\section*{Pressure scaling of dopant escape through a laminar boundary layer}

Phosphorus released from a wafer as PH$_3$ either crosses the gas boundary layer and is swept away, or is taken up again and causes autodoping. We infer the rates of both routes from residence times at different pressures.

\subsection*{Model and scaling}

The H$_2$ carrier is an isothermal ideal gas in laminar flow at velocity $u$. Its density $\rho$ is proportional to the pressure $P$, and its viscosity $\mu$ is independent of $P$. The PH$_3$ is dilute, does not react in the gas, and has diffusivity $D\propto 1/P$. At distance $x$ from the leading edge we treat the boundary layer as stagnant gas of thickness $\delta=a\sqrt{\mu x/(\rho u)}$, with constant $a$. We define the escape time as
\begin{equation}
t_e=\frac{\delta^2}{D}=a^2\,\mathrm{Sc}\,\frac{x}{u},\qquad \mathrm{Sc}=\frac{\mu}{\rho D}.
\end{equation}
The Schmidt number Sc is independent of $P$ because $\rho D$ is. At fixed velocity, $t_e$ is therefore independent of pressure, while $\delta\propto P^{-1/2}$. At fixed mass flow, $\rho u$ and $\delta$ are constant, so $u\propto 1/P$ and $t_e\propto P$.

The wafer, at $z=0$, takes up PH$_3$ irreversibly with flux $kc$, where $c$ is the local concentration and $k$ is independent of $P$. The flow imposes $c=0$ at $z=\delta$. The Damk\"ohler number $\mathrm{Da}=k\delta/D$ then scales as $P^{1/2}$ at fixed velocity and as $P$ at fixed mass flow.

Release $N_0$ molecules per unit area at the wafer at $t=0$, and define $C(z)=\int_0^\infty c\,dt$. Integrating $\partial_t c=D\,\partial_z^2c$ over time gives $C''=0$ inside the layer, with $C(\delta)=0$ and the balance $N_0=kC(0)-DC'(0)$. Hence
\begin{equation}
C(z)=N_0\,\frac{1-z/\delta}{k+D/\delta}.
\end{equation}
The mean residence time $\tau$ is the time integral of the fraction still in the layer. It and the recaptured fraction $f$ are
\begin{equation}\label{eq:tau}
\tau=\frac{1}{N_0}\int_0^\delta C\,dz=\frac{t_e}{2(1+\mathrm{Da})},\qquad
f=\frac{kC(0)}{N_0}=\frac{\mathrm{Da}}{1+\mathrm{Da}}.
\end{equation}

\subsection*{Data and inversion}

These residence times were made up for this exercise, for $x=20$~cm and a fixed $u=200$~cm/s. Each has an independent relative standard error $\epsilon=1\,\%$; the pressures are taken as error-free. The task is to find $t_e$, Da, $\delta$ and $k$.

\begin{center}
\begin{tabular}{ccc}
Run $i$ & $P_i$ (Torr) & $\tau_i$ (ms)\\
\hline
1 & 760 & 202\\
2 & 100 & 321\\
3 & 300 & 260
\end{tabular}
\end{center}

With $r_i=1/\tau_i$ and $s_i=\sqrt{P_i/P_1}$, Eq.~\eqref{eq:tau} becomes a straight line,
\begin{equation}\label{eq:line}
r_i=\frac{2}{t_e}\,(1+\mathrm{Da}_1 s_i),
\end{equation}
where a subscript 1 marks values at $P_1$. Writing $s=s_2=0.363$ and solving for runs 1 and 2 gives
\begin{equation}\label{eq:inv}
t_e=\frac{2(1-s)}{r_2-sr_1},\qquad
\mathrm{Da}_1=\frac{r_1-r_2}{r_2-sr_1}.
\end{equation}
Thus $t_e=0.966$~s, $\mathrm{Da}_1=1.39$ and $a^2\,\mathrm{Sc}=t_eu/x=9.7$.

Separating $\delta$ from $k$ requires a diffusivity. An assumed $D_1=5$~cm$^2$/s gives the model values $\delta_1=\sqrt{D_1t_e}=2.20$~cm and $k=\mathrm{Da}_1\sqrt{D_1/t_e}=3.16$~cm/s.

\subsection*{How the errors carry through}

Relative errors $e_i=\Delta\tau_i/\tau_i$ change the rates by $\Delta r_i=-r_ie_i$, to first order. Differentiating the logarithms of Eq.~\eqref{eq:inv} and inserting Eq.~\eqref{eq:line} yields
\begin{equation}
\frac{\Delta t_e}{t_e}=g_2e_2-g_1e_1,\qquad
\frac{\Delta\mathrm{Da}_1}{\mathrm{Da}_1}=G\,(e_2-e_1),
\end{equation}
with
\begin{equation}
g_1=\frac{s(1+\mathrm{Da}_1)}{1-s},\quad
g_2=\frac{1+s\,\mathrm{Da}_1}{1-s},\quad
G=\frac{(1+\mathrm{Da}_1)(1+s\,\mathrm{Da}_1)}{(1-s)\,\mathrm{Da}_1}.
\end{equation}
Here $g_1=1.36$, $g_2=2.36$ and $G=4.06$. Since $g_2-g_1=1$, a common clock error, $e_1=e_2$, passes unamplified into $t_e$ and cancels in $\mathrm{Da}_1$.

Independent errors add in quadrature. The relative standard errors are $\epsilon\sqrt{g_1^2+g_2^2}=2.7\,\%$ for $t_e$ and $\sqrt2\,G\epsilon=5.7\,\%$ for $\mathrm{Da}_1$. At given $D_1$, that of $\delta_1$ is half that of $t_e$. Because $t_e$ and $\mathrm{Da}_1$ share the same data, we combine their shifts in $k\propto\mathrm{Da}_1t_e^{-1/2}$ before squaring:
\begin{equation}
\frac{\sigma_k}{k}=\epsilon\sqrt{(G-g_1/2)^2+(G-g_2/2)^2}=4.4\,\%.
\end{equation}
A relative error in $D_1$ enters $\delta_1$ and $k$ with weight $1/2$ and leaves $t_e$ and $\mathrm{Da}_1$ unchanged.

Run 3 checks the model. Equation~\eqref{eq:line} predicts $r_3=wr_1+(1-w)r_2$, with $w=(s_3-s)/(1-s)$. The given rate minus this prediction is $-0.034$~s$^{-1}$, smaller in magnitude than its standard error
\begin{equation}
\epsilon\sqrt{r_3^2+w^2r_1^2+(1-w)^2r_2^2}=0.047\ \mathrm{s}^{-1}.
\end{equation}
The three runs are thus consistent with a pressure-independent $t_e$.

\subsection*{Consequences for autodoping}

The scaling laws carry the inferred parameters to either flow condition. The standard error of $f$ follows from $\Delta f=f(1-f)\,\Delta\mathrm{Da}_1/\mathrm{Da}_1$.

\begin{center}
\begin{tabular}{lcccc}
Condition & $\delta$ (cm) & $t_e$ (s) & Da & $f$\\
\hline
760 Torr & 2.20 & 0.966 & 1.39 & $0.582\pm0.014$\\
100 Torr, same velocity & 6.06 & 0.966 & 0.505 & $0.335\pm0.013$\\
100 Torr, same mass flow & 2.20 & 0.127 & 0.183 & $0.155\pm0.008$
\end{tabular}
\end{center}

At fixed velocity, $\delta^2$ and $D$ both grow by a factor of 7.6, leaving $t_e$ unchanged. Recapture still falls, because the transfer velocity $D/\delta$, which competes with $k$, grows by a factor of 2.76. At fixed mass flow, $D/\delta$ grows by the full factor of 7.6, $t_e$ shortens by that factor, and recapture falls further.

How far does lowering the pressure suppress recapture under each flow condition? The plot shows $f=\mathrm{Da}/(1+\mathrm{Da})$ against $P$ at fixed $x$ and $k$, with both curves starting from $\mathrm{Da}_1=1.39$ and $f=0.582$ at $P_1=760$~Torr. At every lower pressure the curve for fixed mass flow lies below that for fixed velocity, reaching $f=0.155$ against $0.335$ at the marked $P_2=100$~Torr.

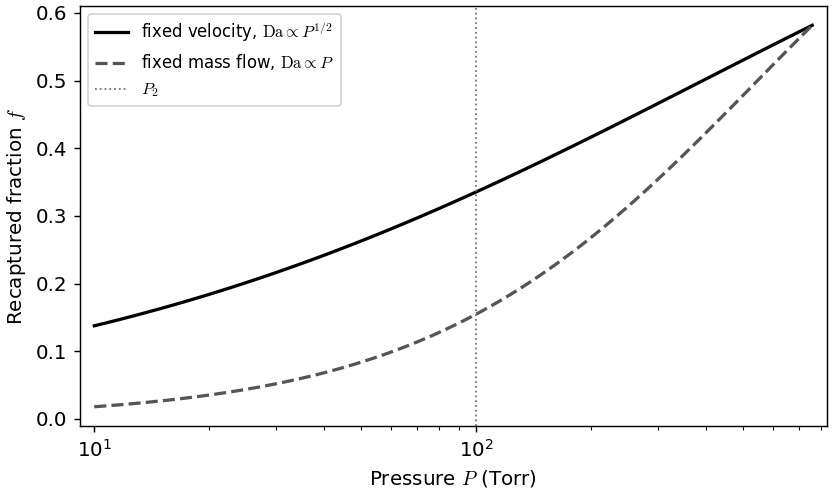

